# Steady-state caesium loading of a sputtered GaAs surface: solution key

## Question

A beam of $\mathrm{Cs}^+$ ions with an energy of 3 keV sputters GaAs. Some of the projectiles stay in the target and are later sputtered themselves.

- **(a)** Find the steady-state yields of Cs, Ga and As from the conservation of atoms. (5 marks)
- **(b)** Derive the steady surface ratio of Cs atoms to matrix atoms. (5 marks)
- **(c)** Find the Cs fraction and its dependence on the matrix yield. Distinguish the yield of the loaded surface from that of a Cs-free surface. (5 marks)
- **(d)** For a mixed surface layer, show that the steady state is reached, and find the fluence scale. (6 marks)
- **(e)** Evaluate the results for a model GaAs target. (4 marks)

## Premises and conventions

1. The incident flux is $J$ ions per unit area and time, averaged over the bombarded area. Each ion brings one Cs atom.
2. A fraction $f$ of the projectiles comes to rest in the target, with $0<f\le 1$. The remainder is reflected and does not count as sputtered.
3. The yield $Y_i$ is the mean number of atoms of element $i$ sputtered per incident ion. It counts atoms in every charge state, including those that leave within molecules.
4. The bulk contains no Cs, and half of its atoms are Ga and half As. Atoms cross the surface by projectile arrival and sputtering alone. There is no redeposition, evaporation or uptake from the gas.
5. Below a depth $z_b$ under the momentary surface the crystal is undisturbed. No Cs comes to rest there or migrates there.
6. The surface fractions $c_i$ are atomic fractions in the layer from which the sputtered atoms originate, so $c_{\rm Cs}+c_{\rm Ga}+c_{\rm As}=1$.

The subscript $p$ denotes the primary species, here Cs. The subscript $m$ denotes all matrix atoms together:

$$c_m=c_{\rm Ga}+c_{\rm As},\qquad Y_m=Y_{\rm Ga}+Y_{\rm As}.$$

Thus $c_p/c_m$ is the number of Cs atoms per matrix atom. The number per GaAs formula unit is twice as large. Unless stated otherwise, $Y_m$ is the matrix yield of the **loaded surface in the steady state**.

## Solution to (a): conservation of atoms

Let $z$ be the depth below the momentary surface, which recedes into the crystal. In this frame the undisturbed crystal moves towards the surface with speed $v$. Let $n_i(z,t)$ be the number density of element $i$, and let $\Gamma_i(z,t)$ be its flux, positive towards greater depth. This flux includes the motion of the crystal and all relocation by collisions or diffusion. Conservation of atoms reads

$$\frac{\partial n_i}{\partial t}+\frac{\partial \Gamma_i}{\partial z}=J\,s_i(z).$$

Here $s_i(z)$ is the number of projectile atoms of element $i$ that come to rest per incident ion and unit depth. It vanishes for Ga and As. For Cs, premises 2 and 5 give

$$\int_0^{z_b}s_p(z)\,dz=f.$$

Integrate the conservation law over the column $0<z<z_b$, and define its inventory per unit area as $N_i=\int_0^{z_b}n_i\,dz$:

$$\frac{dN_i}{dt}=J\int_0^{z_b}s_i\,dz+\Gamma_i(0)-\Gamma_i(z_b).$$

Two boundary fluxes are needed.

- At the surface, sputtered atoms leave in the direction of negative $z$, so $\Gamma_i(0)=-JY_i$.
- At $z_b$, the undisturbed crystal moves upwards without relocation, so $\Gamma_i(z_b)=-v\,n_i(z_b)$.

For Cs, $n_p(z_b)=0$, and therefore

$$\frac{dN_p}{dt}=J\,(f-Y_p).$$

Ga and As each have the density $n_0/2$ at $z_b$, where $n_0$ is the total atomic density of the crystal. Hence

$$\frac{dN_{\rm Ga}}{dt}=\frac{v n_0}{2}-JY_{\rm Ga},\qquad
\frac{dN_{\rm As}}{dt}=\frac{v n_0}{2}-JY_{\rm As}.$$

In the steady state all three inventories are constant. The first balance gives

$$\boxed{Y_p=f}$$

and the other two give

$$\boxed{Y_{\rm Ga}=Y_{\rm As}=\frac{Y_m}{2}},\qquad JY_m=v n_0 .$$

One retained projectile is thus replaced, on average, by one sputtered Cs atom. Relocation inside the column has dropped out, because it changes none of the column inventories.

## Solution to (b): the surface ratio

The sputtering probability of a species, relative to its presence at the surface, is measured by $Y_i/c_i$. The projectile-to-matrix relative sputtering probability is therefore defined as

$$r=\frac{Y_p/c_p}{Y_m/c_m}.$$

A value $r>1$ means that a Cs atom at the surface is removed more readily than an average matrix atom. Solving the definition for the surface ratio gives

$$\frac{c_p}{c_m}=\frac{1}{r}\,\frac{Y_p}{Y_m}.$$

Inserting $Y_p=f$ from part (a) gives the required result:

$$\boxed{\frac{c_p}{c_m}=\frac{f}{r\,Y_m}}$$

**The meaning of $r$ for a compound.** Define a removal coefficient $k_i$ for each element by $Y_i=k_ic_i$. With the equal Ga and As yields of part (a),

$$c_m=\frac{Y_{\rm Ga}}{k_{\rm Ga}}+\frac{Y_{\rm As}}{k_{\rm As}}
=\frac{Y_m}{2}\left(\frac1{k_{\rm Ga}}+\frac1{k_{\rm As}}\right).$$

Since $Y_p/c_p=k_p$, the definition of $r$ becomes

$$r=k_p\,\frac{c_m}{Y_m}=\frac12\left(\frac{k_p}{k_{\rm Ga}}+\frac{k_p}{k_{\rm As}}\right).$$

For GaAs, $r$ is the arithmetic mean of the two elemental ratios. The surface itself need not be stoichiometric: equal yields imply

$$\frac{c_{\rm Ga}}{c_{\rm As}}=\frac{k_{\rm As}}{k_{\rm Ga}},$$

so the element with the smaller removal coefficient is enriched.

**Molecular projectiles.** If each ion brings $\nu$ atoms of the primary species and $f$ is the retained fraction of these atoms, the source in part (a) becomes $J\nu f$. The same steps give $c_p/c_m=\nu f/(rY_m)$, with $Y_m$ still counted per ion. For $\mathrm{O}_2^+$ on an oxygen-free target, $\nu=2$.

## Solution to (c): fraction, trend and choice of yield

Since $c_m=1-c_p$, the boxed ratio gives $rY_mc_p=f(1-c_p)$, and hence

$$\boxed{c_p=\frac{f}{f+rY_m}}$$

At fixed $f$ and $r$, its derivative is

$$\frac{\partial c_p}{\partial Y_m}=-\frac{f\,r}{(f+rY_m)^2}<0 .$$

A lower matrix yield therefore gives a higher loading. Cs atoms outnumber matrix atoms when $rY_m<f$.

**Yield of a Cs-free surface.** Assume now that the coefficients $k_i$ do not depend on composition. Let $Y_0$ be the matrix yield in a steady state with the same coefficients but without Cs. Then $c_m=1$, and the expression for $c_m$ in part (b) gives

$$Y_0=\frac{2}{1/k_{\rm Ga}+1/k_{\rm As}},\qquad r=\frac{k_p}{Y_0}.$$

On the loaded surface, $k_pc_p=f$, so

$$c_p=\frac{f}{k_p}=\frac{f}{rY_0}.$$

The matrix occupies the remaining fraction, and its yield is reduced in proportion:

$$Y_m=Y_0(1-c_p)=Y_0-\frac fr .$$

Substituting this into the boxed ratio of part (b) gives

$$\frac{c_p}{c_m}=\frac{f}{rY_0-f},\qquad rY_0>f .$$

The expression $f/(rY_0)$ is thus the Cs *fraction*, while $f/(rY_m)$ is the Cs-to-matrix *ratio*. Inserting $Y_0$ in place of $Y_m$ in the latter would confuse the two quantities.

## Solution to (d): approach to the steady state

Parts (a) and (b) assumed a steady state. The following model shows how it is reached. Its additional premises are:

- the emitting layer is fully mixed and contains a constant number $N$ of atoms per unit area;
- all retained projectiles come to rest in this layer, and undisturbed GaAs enters it from below;
- the coefficients $k_i$ are constant, and each is larger than $f$.

Let $\Phi$ be the fluence, the number of ions that have arrived per unit area. Per incident ion, the layer loses $\sum_i k_ic_i$ atoms and gains $f$ Cs atoms. To keep $N$ constant, the number of bulk atoms entering per ion must be

$$g=\sum_i k_ic_i-f .$$

The fractions are non-negative and sum to 1, so $\sum_i k_ic_i$ is at least as large as the smallest $k_i$. Hence $g>0$, and the supply indeed runs from the bulk into the layer. A fraction that reaches zero cannot become negative, since its loss term then vanishes while its supply is positive.

The entering material contains no Cs. The Cs balance is therefore

$$N\frac{dc_p}{d\Phi}=f-k_pc_p .$$

For a surface that is initially free of Cs, the solution is

$$\boxed{c_p(\Phi)=\frac f{k_p}\left(1-e^{-\Phi/\Phi_0}\right),\qquad \Phi_0=\frac{N}{k_p}}$$

Differentiation confirms it: both sides of the balance equal $f\,e^{-\Phi/\Phi_0}$.

The Ga fraction must also settle. Half of the entering atoms are Ga, so

$$N\frac{dc_{\rm Ga}}{d\Phi}=\frac g2-k_{\rm Ga}c_{\rm Ga}.$$

Eliminating $c_{\rm As}=1-c_p-c_{\rm Ga}$ gives

$$N\frac{dc_{\rm Ga}}{d\Phi}=\frac{k_{\rm As}(1-c_p)+k_pc_p-f}{2}-\frac{k_{\rm Ga}+k_{\rm As}}{2}\,c_{\rm Ga}.$$

The coefficient of $c_{\rm Ga}$ is negative, and the first term tends exponentially to a constant. The deviation of $c_{\rm Ga}$ from its limit therefore decays to zero. The limits are

$$c_{\rm Ga}\to\frac{k_{\rm As}}{k_{\rm Ga}+k_{\rm As}}\left(1-\frac f{k_p}\right),\qquad
c_{\rm As}\to\frac{k_{\rm Ga}}{k_{\rm Ga}+k_{\rm As}}\left(1-\frac f{k_p}\right).$$

They satisfy $k_{\rm Ga}c_{\rm Ga}=k_{\rm As}c_{\rm As}$, the equality of yields found in part (a). The model thus reaches the steady state of parts (a) to (c). Since $k_p=f/c_p$ there, the fluence scale can also be written

$$\Phi_0=\frac{N}{f+rY_m}.$$

## Solution to (e): numerical illustration

The target is a model of GaAs under $\mathrm{Cs}^+$ ions of 3 keV. The following parameters are assumed for this condition:

- retained fraction $f$ = 0.95;
- matrix yield of the loaded surface $Y_m$ = 4 atoms per ion;
- removal ratios $k_{\rm Cs}/k_{\rm Ga}$ = 1.6 and $k_{\rm Cs}/k_{\rm As}$ = 1.2;
- areal atom number of the mixed layer $N$ = 2 × 10¹⁶ cm⁻².

The given incident ion current density is $j$ = 0.1 A m⁻². The results belong to this model.

**Relative sputtering probability.** The mean of the two removal ratios is $r$ = 1.40.

**Surface ratio.** The result of part (b) gives

$$\frac{c_{\rm Cs}}{c_m}=\frac{f}{rY_m},$$

with the value 0.170. The surface composition follows from $c_{\rm Cs}=f/(f+rY_m)$ and $c_i=Y_m/(2k_i)$ for Ga and As, where $k_{\rm Cs}=f+rY_m$ = 6.55.

| Element | Yield per ion | Surface composition in atomic percent |
|---|---:|---:|
| Cs | 0.95 | 14.5 |
| Ga | 2 | 48.9 |
| As | 2 | 36.6 |

Ga and As leave in equal numbers, although the surface contains more Ga than As.

**Cs-free yield.** With constant removal coefficients, $Y_0=Y_m+f/r$ = 4.68 atoms per ion.

**Effect of a lower yield.** Halving $Y_m$ at fixed $f$ and $r$ doubles the surface ratio to 0.339. The Cs content rises to 25.3 atomic percent.

The Cs content of the surface, expressed both as the ratio $c_{\rm Cs}/c_m$ and as the fraction $c_{\rm Cs}$, is plotted against the matrix yield $Y_m$ of the loaded surface, with $f$ = 0.95 and $r$ = 1.40 held fixed. Both measures fall as the yield rises, and the gap between them narrows. The vertical line marks the yield assumed for the model target.

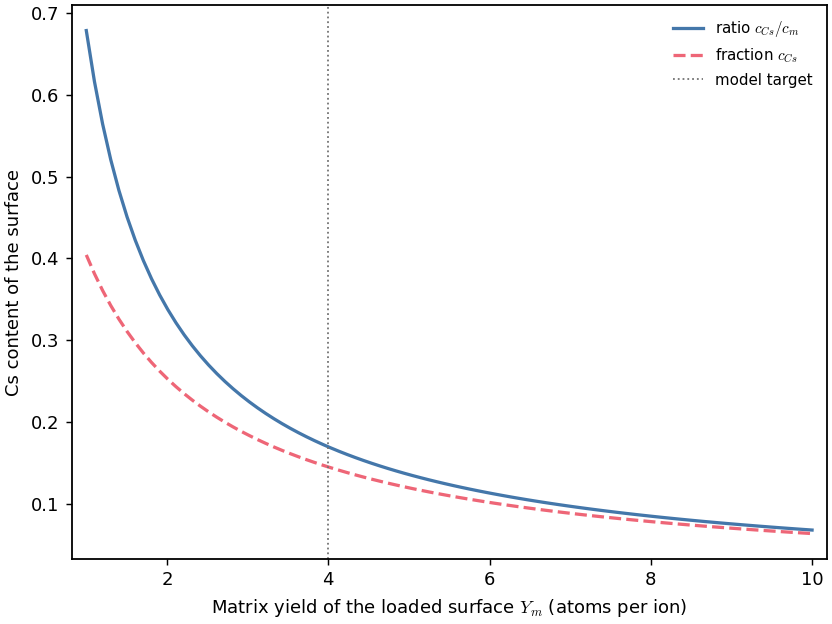

**Approach to the steady state.** The fluence scale is $\Phi_0=N/k_{\rm Cs}$ = 3.05 × 10¹⁵ cm⁻². For singly charged ions the flux is $J=j/e$, where $e$ is the elementary charge. The corresponding time is $\Phi_0/J$ = 48.9 s. After five such times, the Cs fraction differs from its steady value by the relative amount $e^{-5}$, or 0.674 percent.

**Final answer:** the model surface carries 0.170 Cs atoms per matrix atom, which corresponds to 14.5 atomic percent Cs.